# Explicit surface potential of a thin-film transistor with an exponential tail

When the charge induced in a thick n-type film is trapped in an exponential band tail, the surface potential can be approximated by an explicit function of the gate voltage by means of the Lambert function. The result is Eq. (10). It rests on the following premises and on the exponential charge law, Eq. (7), which omits the fixed charge of premise 5 under the condition of large band bending stated in Problem 2(c). Problem 5 bounds the resulting error in the surface potential from flat band upwards.

## Premises and conventions

1. **Geometry.** The film has permittivity $\varepsilon$ and fills the half-space $x>0$, with the field vanishing as $x\to\infty$. This is the meaning of "thick". The gate insulator has thickness $t_i$, permittivity $\varepsilon_i$ and capacitance per area $C_i=\varepsilon_i/t_i$.
2. **Potential.** The elementary charge is $q>0$. The electrostatic potential $\psi(x)$ is zero in the neutral bulk at the source, and the conduction band edge is $E_c=E_{c0}-q\psi$. The surface potential is $p=\psi(0)$.
3. **Channel.** Trapped and free electrons share a quasi-Fermi level $E_F=E_{F0}-qV$ that does not depend on $x$. The channel potential $V$ is zero at the source, and $\Delta=E_{c0}-E_{F0}>0$. Poisson's equation is taken in the $x$ direction alone (gradual-channel approximation).
4. **Tail.** Below $E_c$ there are states that are neutral when empty and negative when filled, with density per volume and energy $g(E)=g_t\exp[(E-E_c)/kT_t]$. Here $k$ is Boltzmann's constant, and the tail temperature $T_t$ exceeds the lattice temperature $T$.
5. **Space charge.** Poisson's equation contains the trapped electrons and a uniform fixed positive charge that makes the bulk neutral. Free electrons are left out.
6. **Gate.** The gate voltage $V_G$ is measured from the source. The constant flat-band voltage $V_{FB}$ contains the work-function difference and any fixed charge in the insulator or at the interface. No interface charge changes with bias.
7. **Sign of the charge.** The net charge per area in the film is $-Q$, so $Q>0$ in accumulation.

Three abbreviations are used throughout:

$$a=\frac{2kT_t}{q},\qquad U=V_G-V_{FB}-V,\qquad y=\frac{q(\psi-V)}{kT_t}.$$

The voltage $a$ sets the scale of the tail, $U$ is the local gate drive, and $y$ is the reduced band bending, with surface value $y_s=2(p-V)/a$. The problems treat $U\ge0$.

## Problem 1. The trapped density

**Problem.** Fill the tail with the Fermi function and find the trapped density $n_t$ as a function of $\psi$, extending the energy integral to $+\infty$. Bound the part that this extension adds, and bound the density of the free electrons left out in premise 5.

**Solution.** Let $\theta=T/T_t<1$, and let $D=E_c-E_F=\Delta-q(\psi-V)$ be the local distance from the quasi-Fermi level to the band edge. The extended integral is

$$n_t=\int_{-\infty}^{\infty}\frac{g_t\,e^{(E-E_c)/kT_t}}{1+e^{(E-E_F)/kT}}\,dE .$$

Substitute $\xi=e^{(E-E_F)/kT}$. Then $dE=kT\,d\xi/\xi$ and $e^{(E-E_c)/kT_t}=\xi^{\theta}e^{-D/kT_t}$, so

$$n_t=g_tkT\,e^{-D/kT_t}\int_0^\infty\frac{\xi^{\theta-1}}{1+\xi}\,d\xi=\frac{\pi g_tkT}{\sin\pi\theta}\,e^{-D/kT_t}.$$

The last step is Euler's beta integral, which converges for $0<\theta<1$. Inserting $D$ gives

$$n_t=n_{t0}\exp\!\left[\frac{q(\psi-V)}{kT_t}\right],\qquad n_{t0}=\frac{\pi g_tkT}{\sin\pi\theta}\,e^{-\Delta/kT_t}.\tag{1}$$

Thus $n_{t0}$ is the trapped density where $\psi=V$. The lattice temperature enters the prefactor, while the tail temperature fixes how fast the density grows with potential.

The Fermi function is smaller than $e^{-(E-E_F)/kT}$. The part of the integral above $E_c$ is therefore smaller than $g_tkT\,e^{-D/kT}/(1-\theta)$. For the same reason the free density is smaller than $N_ce^{-D/kT}$, where $N_c$ is the effective density of states of the conduction band. Dividing each by $n_t$ gives upper bounds $r_1$ on the added fraction and $r_2$ on the ratio of free to trapped electrons:

$$r_1=\frac{\sin\pi\theta}{\pi(1-\theta)}\,e^{-(1-\theta)D/kT},\qquad r_2=\frac{N_c\sin\pi\theta}{\pi g_tkT}\,e^{-(1-\theta)D/kT}.\tag{2}$$

Both grow as the quasi-Fermi level approaches the band edge. Equation (1) and premise 5 are used under the conditions $r_1\ll1$ and $r_2\ll1$.

## Problem 2. The charge in a thick film

**Problem.** (a) Integrate Poisson's equation once and find $Q$ as a function of $p$. (b) Find the depth scale on which the band bending decays. (c) Reduce $Q$ to a single exponential and interpret the factor 2 in its exponent.

**Solution.** (a) The bulk at the source has $\psi=V=0$ and is neutral, so the fixed positive charge has number density $n_{t0}$. Poisson's equation reads $\varepsilon\psi''=q(n_t-n_{t0})$, with primes denoting $d/dx$. In reduced form it is

$$y''=\frac{e^y-1}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon kT_t}{q^2n_{t0}}}.\tag{3}$$

Deep in the film neutrality requires $y\to0$, so the bulk potential follows the channel potential, $\psi\to V$. Multiply Eq. (3) by $y'$ and integrate from the bulk, where $y=y'=0$:

$$\frac12\,y'^2=\frac{e^y-1-y}{\lambda^2}.$$

In accumulation $y$ is positive and falls with depth, which selects the negative root:

$$y'=-\frac{\sqrt2}{\lambda}\,h(y),\qquad h(y)=\sqrt{e^y-1-y}.\tag{4}$$

Integrating Poisson's equation over the film gives $Q=-\varepsilon\psi'(0)=-\varepsilon(kT_t/q)\,y'(0)$. With Eq. (4) and the definition of $\lambda$,

$$Q=C_iA\,h(y_s),\qquad A=\frac{\sqrt{2\varepsilon kT_tn_{t0}}}{C_i}.\tag{5}$$

The constant $A$ is a voltage. We call Eq. (5) the *full charge law*.

(b) For $y\ge0$ the exponential series gives $h(y)\ge y/\sqrt2$. Equation (4) then implies $y'\le-y/\lambda$, and hence

$$y(x)\le y_s\,e^{-x/\lambda}.\tag{6}$$

The band bending decays at least as fast as an exponential with length $\lambda$. The half-space of premise 1 stands for a film that is many $\lambda$ thick.

(c) Factor the exponential out of $h$:

$$h(y)=e^{y/2}\sqrt{1-\eta(y)},\qquad \eta(y)=(1+y)\,e^{-y}.$$

Since $d\eta/dy=-ye^{-y}$, the function $\eta$ falls steadily from 1 at $y=0$ towards zero. For $\eta(y_s)\ll1$ we drop it and obtain the *exponential charge law*

$$Q=C_iA\exp\!\left[\frac{q(p-V)}{2kT_t}\right].\tag{7}$$

Equation (7) also follows from omitting the fixed charge in Eq. (3). The equation $y''=e^y/\lambda^2$ is solved by

$$y=y_s-2\ln\!\left(1+\frac{x}{x_0}\right),\qquad x_0=\sqrt2\,\lambda\,e^{-y_s/2},$$

as two differentiations confirm. The trapped density is then $n_{t0}e^{y_s}/(1+x/x_0)^2$, and its integral gives $Q=qn_{t0}e^{y_s}x_0$, which equals Eq. (7). Half of this charge lies within $x_0$ of the interface. The surface density grows as $e^{y_s}$ while the layer thins as $e^{-y_s/2}$, and their product supplies the factor 2 in the exponent.

## Problem 3. Solving for the surface potential

**Problem.** Combine the exponential charge law with the voltage balance of the gate stack. Show that there is one real solution for $p$, and write it explicitly.

**Solution.** By Gauss's law the film charge adds a voltage $Q/C_i$ across the insulator. With premise 6 the balance is

$$V_G-V_{FB}=p+\frac{Q}{C_i}.\tag{8}$$

Inserting Eq. (7) gives

$$V_G-V_{FB}=p+A\,e^{(p-V)/a}.$$

The right side increases strictly with $p$ and runs from $-\infty$ to $+\infty$, so each gate voltage has one real solution.

Take as the unknown the insulator voltage in units of $a$:

$$w=\frac{Q}{C_ia}=\frac{V_G-V_{FB}-p}{a}.$$

Then $p-V=U-aw$, and Eq. (7) becomes $aw=A\,e^{U/a}e^{-w}$. Multiplying by $e^w/a$ collects the unknown on one side:

$$w\,e^w=z,\qquad z=\frac{A}{a}\,e^{U/a}>0.\tag{9}$$

The function $we^w$ increases from 0 to $\infty$ on $w\ge0$. Its inverse there is the principal Lambert function $W_0$, so $w=W_0(z)$. Substituting into $p=V_G-V_{FB}-aw$ and writing out $a$ gives the result:

$$\boxed{p=V_G-V_{FB}-\frac{2kT_t}{q}\,W_0\!\left[\frac{qA}{2kT_t}\exp\!\left(\frac{q(V_G-V_{FB}-V)}{2kT_t}\right)\right]}\tag{10}$$

The trapped charge follows from the same function:

$$Q=C_i\,a\,W_0(z).\tag{11}$$

Both $Q$ and $p-V$ depend on the terminal and channel voltages through the single combination $U$. A curve computed at the source therefore applies at any point of the channel after a shift by $V$.

## Problem 4. How the gate voltage divides

**Problem.** From Eq. (10), find the derivatives of $p$ with respect to $V_G$ and $V$, and the quasi-static gate capacitance per area. Locate the drive at which a gate increment divides equally between film and insulator, and describe the behaviour on either side.

**Solution.** The logarithm of Eq. (9) is

$$w+\ln w=\ln\frac{A}{a}+\frac{U}{a}.$$

Differentiation gives $dw/dU=w/[a(1+w)]$. With $p=V_G-V_{FB}-aw$ it follows that

$$\frac{\partial p}{\partial V_G}=\frac{1}{1+w},\qquad \frac{\partial p}{\partial V}=\frac{w}{1+w},\qquad C_G=\frac{\partial Q}{\partial V_G}=C_i\,\frac{w}{1+w}.\tag{12}$$

The capacitance of the film is $\partial Q/\partial p=Q/a=C_iw$. Hence $w$ is the ratio of film capacitance to insulator capacitance, and $C_G$ is their series combination.

An increment divides equally at $w=1$, where $z=e$. The corresponding drive is

$$U_1=a\left(1+\ln\frac{a}{A}\right).\tag{13}$$

For $z\ll1$, the relation $w=ze^{-w}$ gives $w\approx z$, and therefore $p\approx V_G-V_{FB}-Ae^{U/a}$. The surface potential then follows the gate with a slope close to one. Since $z\ge A/a$ for $U\ge0$, this regime requires $A\ll a$.

For $z>e$, put $L=\ln z>1$. The equation $w+\ln w=L$ implies $1<w<L$, and inserting $w<L$ in $w=L-\ln w$ gives $w>L-\ln L$. Equation (7) can be written as $p-V=a\ln(aw/A)$, so

$$a\ln\frac{a(L-\ln L)}{A}<p-V<a\ln\frac{aL}{A}.\tag{14}$$

Because $L$ is linear in $U$, the surface potential grows logarithmically at large drive. The insulator takes the larger share of each gate increment, and a tenfold increase of $Q$ raises $p$ by $a\ln10$.

## Problem 5. The error near flat band

**Problem.** Let $p_f$ be the surface potential obtained from the full charge law. Compare it with $p$ from Eq. (10) at flat band, and bound the difference $\delta=p_f-p$ for all $U\ge0$.

**Solution.** Write $y_f=2(p_f-V)/a$, and keep $y_s=2(p-V)/a$ for the value given by Eq. (10). Combining Eq. (8) with each of the two charge laws gives

$$U=\frac a2\,y_f+A\,h(y_f),\qquad U=\frac a2\,y_s+A\,e^{y_s/2}.\tag{15}$$

At $U=0$ the first equation has the solution $y_f=0$: the bands are flat and the net charge vanishes. For small $U$, the expansion $h\approx y/\sqrt2$ and the identity $\sqrt2\,C_iA/a=\varepsilon/\lambda$ give

$$p_f-V\approx\frac{U}{1+\varepsilon/(\lambda C_i)}.\tag{16}$$

Equation (10) instead gives $p-V=-aW_0(A/a)$ at $U=0$. This offset arises because the exponential law assigns a positive $Q$ to every finite potential.

*Sign of the difference.* Since $h(y)<e^{y/2}$, the right side of the second equation in (15), evaluated at $y_f$, exceeds $U$. That side increases with its argument, so $y_s<y_f$ and $\delta>0$.

*A bound for every drive.* Subtracting the two equations gives

$$\delta=A\left[e^{y_s/2}-h(y_f)\right]<A\left[e^{y_f/2}-h(y_f)\right].$$

For $y\ge0$ we have $h(y)\ge e^{y/2}-1$, because

$$h(y)^2-\left(e^{y/2}-1\right)^2=2\left(e^{y/2}-1-\frac y2\right)\ge0 .$$

The last bracket in the bound on $\delta$ is thus at most 1, and

$$0<\delta<A\qquad(U\ge0).\tag{17}$$

*A bound that shrinks with drive.* From $\delta>0$ it follows that $h(y_f)<e^{y_s/2}$. Squaring gives $e^{y_f-y_s}<1/[1-\eta(y_f)]$. For $U>A$ we have $y_s>0$, so $\eta(y_f)<\eta(y_s)<1$. Taking logarithms yields

$$\delta<-\frac a2\ln\left[1-\eta(y_s)\right]\qquad(U>A).\tag{18}$$

The right side can be evaluated from Eq. (10) without solving for $p_f$, and it decreases as $U$ increases.

By Eq. (8), the charge of Eq. (11) exceeds the charge $Q_f$ of the full law by $C_i\delta$. As $U\to0$, this excess stays finite while $Q_f$ vanishes. The error in the potential is therefore bounded at flat band, whereas the relative error in the charge diverges.

## Problem 6. Zinc tin oxide on alumina

**Problem.** Model a zinc tin oxide transistor at 300 K with a thick film on 20 nm of Al₂O₃. Use the following assumed parameters, so that all results belong to this model.

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the insulator, $\varepsilon_i/\varepsilon_0$ | 8 |
| Relative permittivity of the film, $\varepsilon/\varepsilon_0$ | 10 |
| Tail temperature $T_t$ | 600 K |
| Tail density at the band edge, $g_t$ | 10²¹ cm⁻³ eV⁻¹ |
| Bulk Fermi-level depth $\Delta$ | 0.4 eV |
| Effective density of states $N_c$ | 5 × 10¹⁸ cm⁻³ |

(a) Find the constants in Eq. (10). (b) Tabulate the surface potential at the source from flat band to a drive of 1.0 V, and compare it with the full charge law. (c) Find a drive above which the error is guaranteed to be below 10 mV.

**Solution.** (a) The insulator capacitance is 354 nF/cm², and the tail gives $a$ = 103 mV. Equation (1) gives $n_{t0}$ = 3.55 × 10¹⁶ cm⁻³. Equations (3) and (5) then give $\lambda$ = 28.4 nm and $A$ = 64.4 mV. The prefactor $A/a$ in the argument of $W_0$ is 0.623.

(b) At the source $V=0$, so $U=V_G-V_{FB}$. In the table, $w$ and $p$ come from Eqs. (9) and (10), and $p_f$ is the numerical root of the first equation in (15). The last column is the smaller of the bounds (17) and (18); at flat band it is the bound (17).

| $U$ (V) | $w$ | $p$ (mV) | $p_f$ (mV) | $\delta$ (mV) | Bound (mV) |
|---|---|---|---|---|---|
| 0 | 0.412 | -42.6 | 0 | 42.6 | 64.4 |
| 0.1 | 0.763 | 21.1 | 48.9 | 27.9 | 64.4 |
| 0.3 | 1.83 | 111.2 | 123.5 | 12.3 | 23.6 |
| 0.6 | 3.95 | 191.1 | 195.9 | 4.7 | 6.4 |
| 1.0 | 7.22 | 253.4 | 255.4 | 2.0 | 2.3 |

The difference falls from row to row and stays below its bound. The relative excess of charge, $\delta/(U-p_f)$, is 55 % at 0.1 V and 0.27 % at 1.0 V. In the limit of small drive, Eq. (16) applies and gives $p_f/U$ = 0.532.

At 1.0 V the trapped sheet density $Q/q$ from Eq. (11) is 1.65 × 10¹² cm⁻², and the half-charge depth $x_0$ is 3.46 nm. By Eq. (12), $C_G/C_i$ is 0.878 and $\partial p/\partial V_G$ is 0.122.

(c) Set the right side of Eq. (18) equal to the tolerance $\delta_*$. This requires $\eta(y_*)=1-e^{-2\delta_*/a}$, whose positive root is $y_*$ = 3.16. The second equation in (15) converts it to the drive

$$U_*=\frac a2\,y_*+A\,e^{y_*/2},$$

which is 0.477 V. The error is below 10 mV for every larger drive. Equation (13) gives $U_1$ = 0.152 V, which is smaller than $U_*$. Throughout the guaranteed range the model thus has $w>1$, and its surface potential obeys the logarithmic bounds (14).

The surface potential at the source is plotted against the drive $U$, both from Eq. (10) and from the full charge law, for $a$ = 103 mV and $A$ = 64.4 mV. At flat band $p_f$ vanishes while $p$ starts at -42.6 mV; the gap then narrows, with $p$ always below $p_f$, and is less than 10 mV beyond $U_*$. Above $U_1$ the insulator takes the larger share of each gate increment, and both curves flatten towards logarithmic growth.

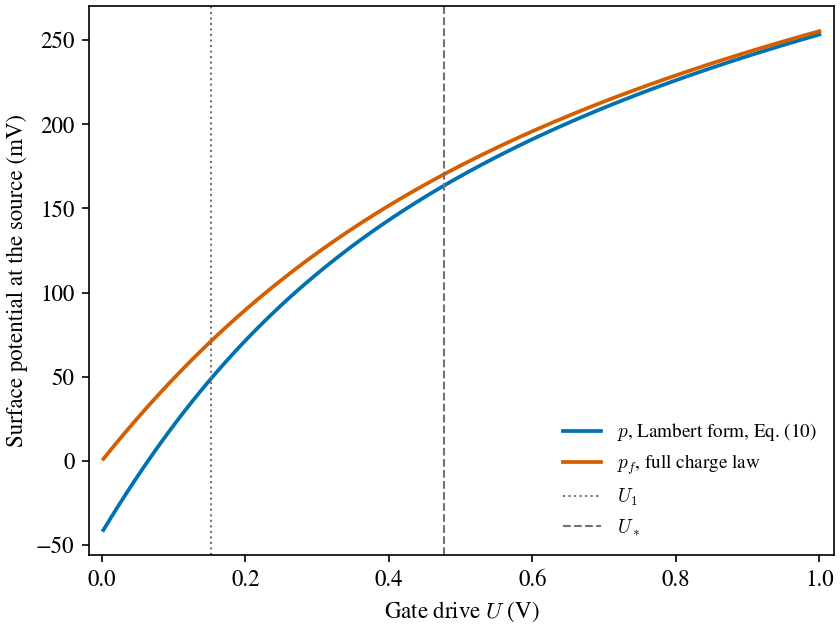

## Problem 7. Along the channel, and a check of the premises

**Problem.** Hold the transistor of Problem 6 at $V_G-V_{FB}$ = 1.0 V. Find $p$ and $Q$ at a point where the channel potential is 0.4 V. Then evaluate the conditions on the trap filling and the film thickness for the whole tabulated range.

**Solution.** The local drive is $U$ = 0.600 V. Equation (10) gives $p$ = 0.591 V, of which the band bending $p-V$ is 191 mV. The trapped sheet density is 9.04 × 10¹¹ cm⁻², or 0.548 times its value at the source. The surface potential lies 0.338 V above its source value. This rise is less than $V$, as Eq. (12) requires, because $\partial p/\partial V<1$.

The bounds in Eq. (2) are largest where $D$ is smallest, which is at the interface and at the highest drive. There $D=\Delta-q(p_f-V)$ is 0.145 eV. The extension of the energy integral contributes less than 3.9 % of the trapped density, and the free density is less than 0.38 % of it. The same limits hold at every depth and at every lower drive.

By Eq. (6), the band bending has fallen to a hundredth of its surface value within the depth $\lambda\ln100$, which is 131 nm. A film thicker than this meets premise 1 in the sense that the half-space solution has decayed by at least that factor at its back surface.

For this thick-film model with trapped space charge, Eq. (10) reproduces the surface potential of the full charge law to within 64.4 mV from flat band upwards, and to within 10 mV for drives between 0.477 V and 1.0 V.